Dear colleague,

A cross-bridge resistor turns two four-point readings into the width of a line. The cross supplies the sheet resistance, and the bridge compares the line with it. The six problems below derive the formula for a diffused p+ silicon resistor and then apply it to a set of made-up readings.

These conventions hold throughout. The coordinate $z$ runs down from the silicon surface, $x$ runs along the bridge and $y$ across it. The conductivity $\sigma$ is ohmic and isotropic. The oxide above and the junction to the n-type surroundings carry no current. Voltage taps draw no current.

## Problem 1. What replaces thickness and resistivity?

In a diffused layer the conductivity $\sigma(z)$ varies with depth. The layer has vertical insulating side walls, and its electrodes span the full depth, each at one potential. Show that a single number, the sheet resistance $R_s$, describes the layer. Find it for a constant hole mobility $\mu$ and an acceptor dose $S$ per area.

**Solution.** Current conservation requires $\nabla\cdot(\sigma\nabla V)=0$. Try a potential $V=\varphi(x,y)$ that doesn't depend on depth. Then

$$\nabla\cdot(\sigma\nabla V)=\sigma(z)\left(\frac{\partial^2\varphi}{\partial x^2}+\frac{\partial^2\varphi}{\partial y^2}\right),$$

which vanishes at every depth if $\varphi$ is harmonic in the plane. No current crosses the top or the bottom, because $\partial V/\partial z=0$. The side walls require $\partial\varphi/\partial n=0$, and the electrodes fix $\varphi$ in the same way at all depths. All conditions are met, and the solution is unique up to a constant for given electrode currents.

Integrating the current density over depth gives the current per unit length in the plane,

$$\mathbf K=-\frac{1}{R_s}\nabla\varphi,\qquad \frac1{R_s}=\int_0^\infty\sigma(z)\,dz .$$

Thickness and resistivity enter through this integral. A uniform film of resistivity $\rho$ and thickness $t$ has $R_s=\rho/t$.

For the diffused layer I set the hole density equal to the acceptor density $N(z)$, which leaves out compensation by the donors. With $\sigma=q\mu N$ and $\int_0^\infty N\,dz=S$,

$$R_s=\frac{1}{q\mu S}.$$

The shape of the profile has dropped out, and the dose remains.

## Problem 2. Four contacts on a disc

A disc of unit radius has sheet resistance $R_s$. Describe its plane by a complex number $w$. Point contacts sit on the edge at $A=1$, $B=i$, $C=-1$ and $D=-i$. A current $I_c$ enters at $A$ and leaves at $B$. Find $V_c=\varphi(D)-\varphi(C)$.

**Solution.** Try

$$\varphi(w)=\frac{I_cR_s}{\pi}\ln\frac{|w-B|}{|w-A|}.$$

This is harmonic inside the disc. Two things remain to be checked.

*The current.* Close to $A$, the potential is $-(I_cR_s/\pi)\ln r$ plus a constant, where $r$ is the distance from $A$. The outward current per length is $I_c/(\pi r)$. A small half-circle inside the disc has length $\pi r$, so the current $I_c$ flows into the disc. The opposite sign at $B$ takes it out again.

*The edge.* For $w=e^{i\theta}$ and a contact at $e^{i\alpha}$, the radial derivative of $\ln|w-e^{i\alpha}|$ is

$$\operatorname{Re}\frac{w}{w-e^{i\alpha}}=\operatorname{Re}\left[\frac12-\frac i2\cot\frac{\theta-\alpha}{2}\right]=\frac12 .$$

It has the same value for both contacts. The difference of the two logarithms therefore has no radial derivative at the edge, and no current leaves there.

Neighbouring contacts are $\sqrt2$ apart and opposite ones $2$ apart. Hence

$$V_c=\frac{I_cR_s}{\pi}\left[\ln\frac{2}{\sqrt2}-\ln\frac{\sqrt2}{2}\right]=\frac{\ln2}{\pi}\,I_cR_s .$$

## Problem 3. From the disc to the cross

Your test structure is a cross with four equal arms of width $a$. I take the arms as unending, with uniform sheet resistance up to sharp edges. Show that the ratio $V_c/I_c$ is the same as for the disc.

**Solution.** Consider the map from the disc to a plane with complex coordinate $f$,

$$f(w)=c\int_0^w\frac{\sqrt{1+t^4}}{1-t^4}\,dt,\qquad c>0,$$

with the square root that has a positive real part. Follow the image of the edge $w=e^{i\theta}$. Since $1+w^4=2\cos2\theta\,e^{2i\theta}$ and $1-w^4=-2i\sin2\theta\,e^{2i\theta}$,

$$\frac{df}{d\theta}=-\frac{c\sqrt{2\cos2\theta}}{2\sin2\theta}\qquad\left(0<\theta<\frac\pi4\right),$$

$$\frac{df}{d\theta}=+\frac{i\,c\sqrt{-2\cos2\theta}}{2\sin2\theta}\qquad\left(\frac\pi4<\theta<\frac\pi2\right).$$

The first expression is real and negative, so the image comes in from far right along a horizontal line. The second is imaginary and positive, so the image turns a right angle and runs upward without end. This is the edge between the right arm and the upper arm. The integrand depends on $t^4$ alone, so $f(iw)=i f(w)$, and the other three quarters follow by rotation.

The arm width comes from the behaviour near $w=1$, where

$$f\simeq-\frac{\sqrt2\,c}{4}\ln(1-w)+\text{constant}.$$

From the lower edge to the upper edge the argument of $1-w$ changes by $\pi$ in magnitude, so

$$a=\frac{\sqrt2\,\pi c}{4}.$$

Small arcs around the four contact points map to lines that cross the arms far out. Together with the edges they form a closed curve, traversed once. By the argument principle, $f$ then takes each value inside the cross once. The disc and the cross correspond point by point, and the four contacts correspond to the far ends of the arms.

There is a check on the geometry. The inner corner is the image of $w=e^{i\pi/4}$. It must lie at a distance $a/\sqrt2=\pi c/4$ from the centre, which demands

$$\int_0^1\frac{\sqrt{1-s^4}}{1+s^4}\,ds=\frac\pi4 .$$

Numerical integration gives 0.785398 for the left side and 0.785398 for the right.

Now carry the potential of Problem 2 over to the cross. A conformal map keeps harmonic functions harmonic and right angles right, so the edges stay insulating. It stretches lengths by $|f'|$ and divides gradients by the same factor, so the current through any cut is unchanged. Potentials are carried over unchanged as well. Therefore

$$R_s=\frac{\pi}{\ln2}\,\frac{V_c}{I_c},\qquad \frac{\pi}{\ln 2}=4.5324.$$

The current enters one arm and leaves by a neighbouring one, and the voltage is read between the other two. It is counted from the arm next to the exit to the arm next to the entrance. The arm width $a$ doesn't appear.

The map also tells you where to tap. Let $X$ be the distance along a voltage arm. By the logarithmic form of $f$ near a contact point, the distance from that point on the disc approaches a constant multiple of $e^{-\pi X/a}$ far out in the arm. The potential is smooth at that point, so its deviation from the end value is bounded by a multiple of $e^{-\pi X/a}$. Each further arm width lowers this bound by a factor of 23.1.

## Problem 4. The bridge and its electrical width

The bridge is a straight line whose conductivity $\sigma(y,z)$ may fade toward its sides but doesn't change along $x$. A current $I_b$ flows through it. Two point taps a distance $L$ apart, in the stretch where the field is parallel to the line, read $V_b$. Define a width that makes sense for such a line, and express it by the readings.

**Solution.** A potential that falls linearly with $x$ satisfies $\nabla\cdot(\sigma\nabla V)=0$, because $\sigma$ doesn't depend on $x$. It also leaves no current through the sides. The field is thus $V_b/L$ over the whole cross-section, and

$$I_b=\frac{V_b}{L}\int g(y)\,dy,\qquad g(y)=\int_0^\infty\sigma(y,z)\,dz .$$

Define the electrical width $W$ as the width of a sharp-edged line that has the sheet resistance $R_s$ of the cross and the same resistance per length:

$$W=R_s\int g(y)\,dy .$$

It follows that $V_b/I_b=R_sL/W$. Inserting the result for the cross gives

$$\boxed{W=\frac{\pi}{\ln2}\,\frac{V_c}{I_c}\,\frac{L}{V_b/I_b}}$$

For a sharp-edged line with the same depth profile as the cross, $g=1/R_s$ across the line, and $W$ is the geometric width. Multiply the conductivity by a common factor in both structures, and $V_c/I_c$ and $V_b/I_b$ change in the same proportion. The width stays put.

The condition on equal layers matters. Suppose a sharp-edged bridge of width $W_0$ has sheet resistance $(1+\eta)R_s$, while the cross has $R_s$. The formula then returns $W_0/(1+\eta)$. A difference between the layers is reported as a difference in width.

## Problem 5. What does the width mean for a diffused line?

Acceptors with dose $S$ are placed at the surface through a mask opening of width $m$. They then diffuse with a constant diffusivity $D$ for a time $\tau$, and none leave through the surface. The mobility is constant, and the hole density equals the acceptor density, as in Problem 1. The interior of the cross received the same dose. Find $W$, and find the width between the junctions at the surface, where the donor density is $N_b$.

**Solution.** Let $\lambda=2\sqrt{D\tau}$. Each strip of the initial dose spreads sideways as a Gaussian of unit area, $e^{-(y-y')^2/\lambda^2}/(\sqrt\pi\lambda)$. Downward it spreads as a half-Gaussian of unit area. Summing over the opening gives

$$N(y,z)=N_0\,e^{-z^2/\lambda^2}\,\frac12\left[\operatorname{erf}\frac{y+m/2}{\lambda}-\operatorname{erf}\frac{y-m/2}{\lambda}\right],\qquad N_0=\frac{2S}{\sqrt\pi\,\lambda}.$$

Diffusion moves acceptors without changing their number, so a unit length of line still contains $Sm$ of them. Hence

$$\int g\,dy=q\mu Sm,\qquad W=\frac{1}{q\mu S}\,q\mu Sm=m .$$

The electrical width equals the mask opening, whatever the sideways spread $\lambda$. What the centre of the line loses, the flanks gain.

The junction obeys another rule. At the surface it lies where $N(y,0)=N_b$. Write its position as $y=m/2+\lambda v$. Then $v$ solves

$$\operatorname{erfc}(v)-\operatorname{erfc}\left(v+\frac m\lambda\right)=\frac{2N_b}{N_0},$$

and the width between the junctions is

$$W_j=m+2\lambda v .$$

This width does depend on $\lambda$ and on the donor density. An image that shows the junctions and a cross-bridge measurement that gives $W$ therefore answer different questions.

## Problem 6. The p+ resistor on your bench

The following readings are made up. The bridge was drawn with a mask opening of 2 µm and has taps 200 µm apart. Each voltage was read with the current in both directions:

| Structure | Current (mA) | Forward (mV) | Reversed (mV) |
|---|---|---|---|
| Cross | 1 | 9.23 | −9.17 |
| Bridge | 0.01 | 40.05 | −39.99 |

Each voltage reading has an independent standard deviation of 0.01 mV, and the tap distance one of 0.05 µm. The ratio of the two currents is taken as free of error. Find the electrical width, its uncertainty and the width between the junctions.

**Solution.** *Offsets.* Let a constant voltage $V_0$ add to each reading of a structure. The two readings are then $V+V_0$ and $-V+V_0$, and half their difference is $V$. This yields $V_c=9.200$ mV and $V_b=40.02$ mV.

*Sheet resistance.* The cross gives

$$R_s=\frac{\pi}{\ln2}\,\frac{V_c}{I_c}=41.70\ \Omega .$$

*Width.* The bridge resistance is $V_b/I_b=4002$ Ω, and so

$$W=\frac{R_sL}{V_b/I_b}=2.084\ \text{µm}.$$

*Uncertainty.* Half the difference of two independent readings, each with standard deviation $s$, has standard deviation $s/\sqrt2$. To first order in the errors,

$$\frac{\delta W}{W}=\sqrt{\frac{s^2}{2V_c^2}+\frac{s^2}{2V_b^2}+\frac{(\delta L)^2}{L^2}},$$

which gives $\delta W=0.0017$ µm. The cross reading contributes the largest of the three terms, so a further average is best spent there.

With the forward readings alone you would have found 2.089 µm. The shift from the offsets is larger than $\delta W$, so the reversal earns its place. A common gain error of the voltmeter needs no such care: $W$ contains the ratio $V_c/V_b$, from which the gain cancels. A common gain error of the current source cancels from $I_b/I_c$ in the same way.

*Mask opening.* Under the premises of Problems 3 and 5, $W$ is the actual opening. It exceeds the drawn one by 0.084 µm, which is more than ten times $\delta W$.

*Junctions.* Here the model needs three assumed parameters: a hole mobility of 50 cm²/(V s), a spread $\lambda$ of 0.3 µm and a donor density $N_b$ of 10¹⁶ cm⁻³. The measured sheet resistance then implies a dose

$$S=\frac{1}{q\mu R_s}=2.99 × 10¹⁵\ \text{cm}^{-2}$$

and a surface density $N_0=1.13 \times 10^{20}$ cm⁻³. The equation for the junction gives $v=2.65$, and

$$W_j=W+2\lambda v=3.67\ \text{µm}.$$

In this model the junctions at the surface stand farther apart than the electrical width, by 1.59 µm. Of the three assumed parameters, none enters $W$ itself.

The width $W_j$ between the junctions grows with the spread $\lambda$, whereas the electrical width $W$ stays at 2.084 µm. Both are plotted against $\lambda$ for the measured sheet resistance and a mobility held at 50 cm²/(V s), with $W_j$ shown for three donor densities. A higher donor density brings the junctions closer together but leaves $W$ where it is.

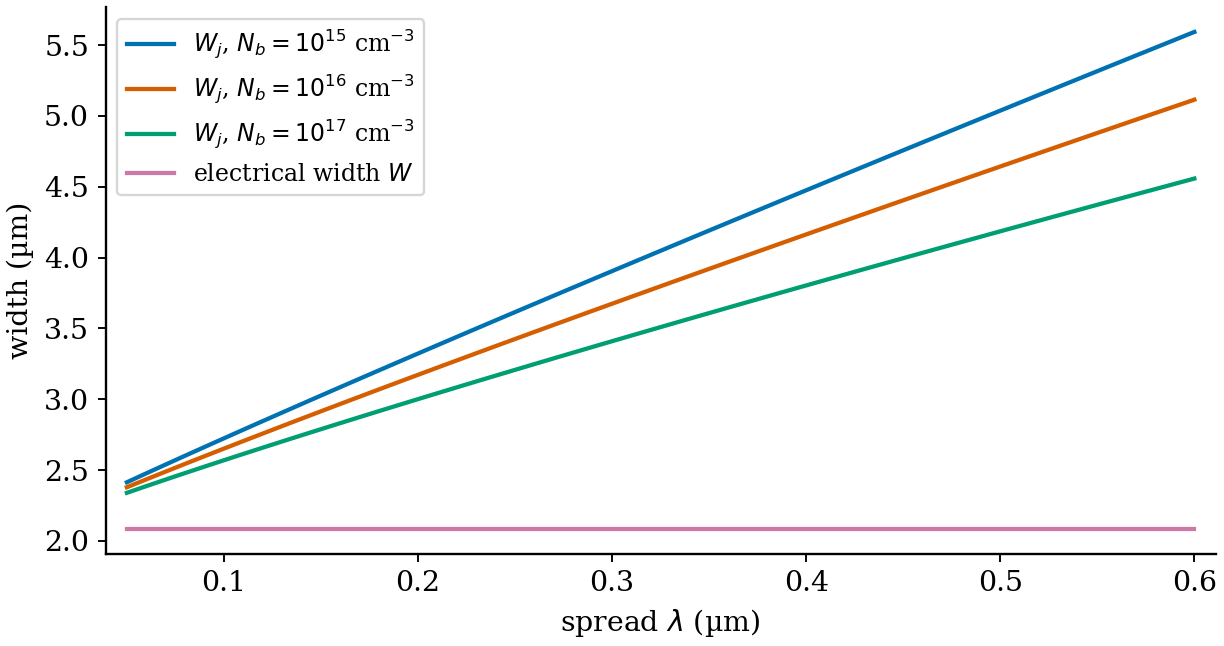

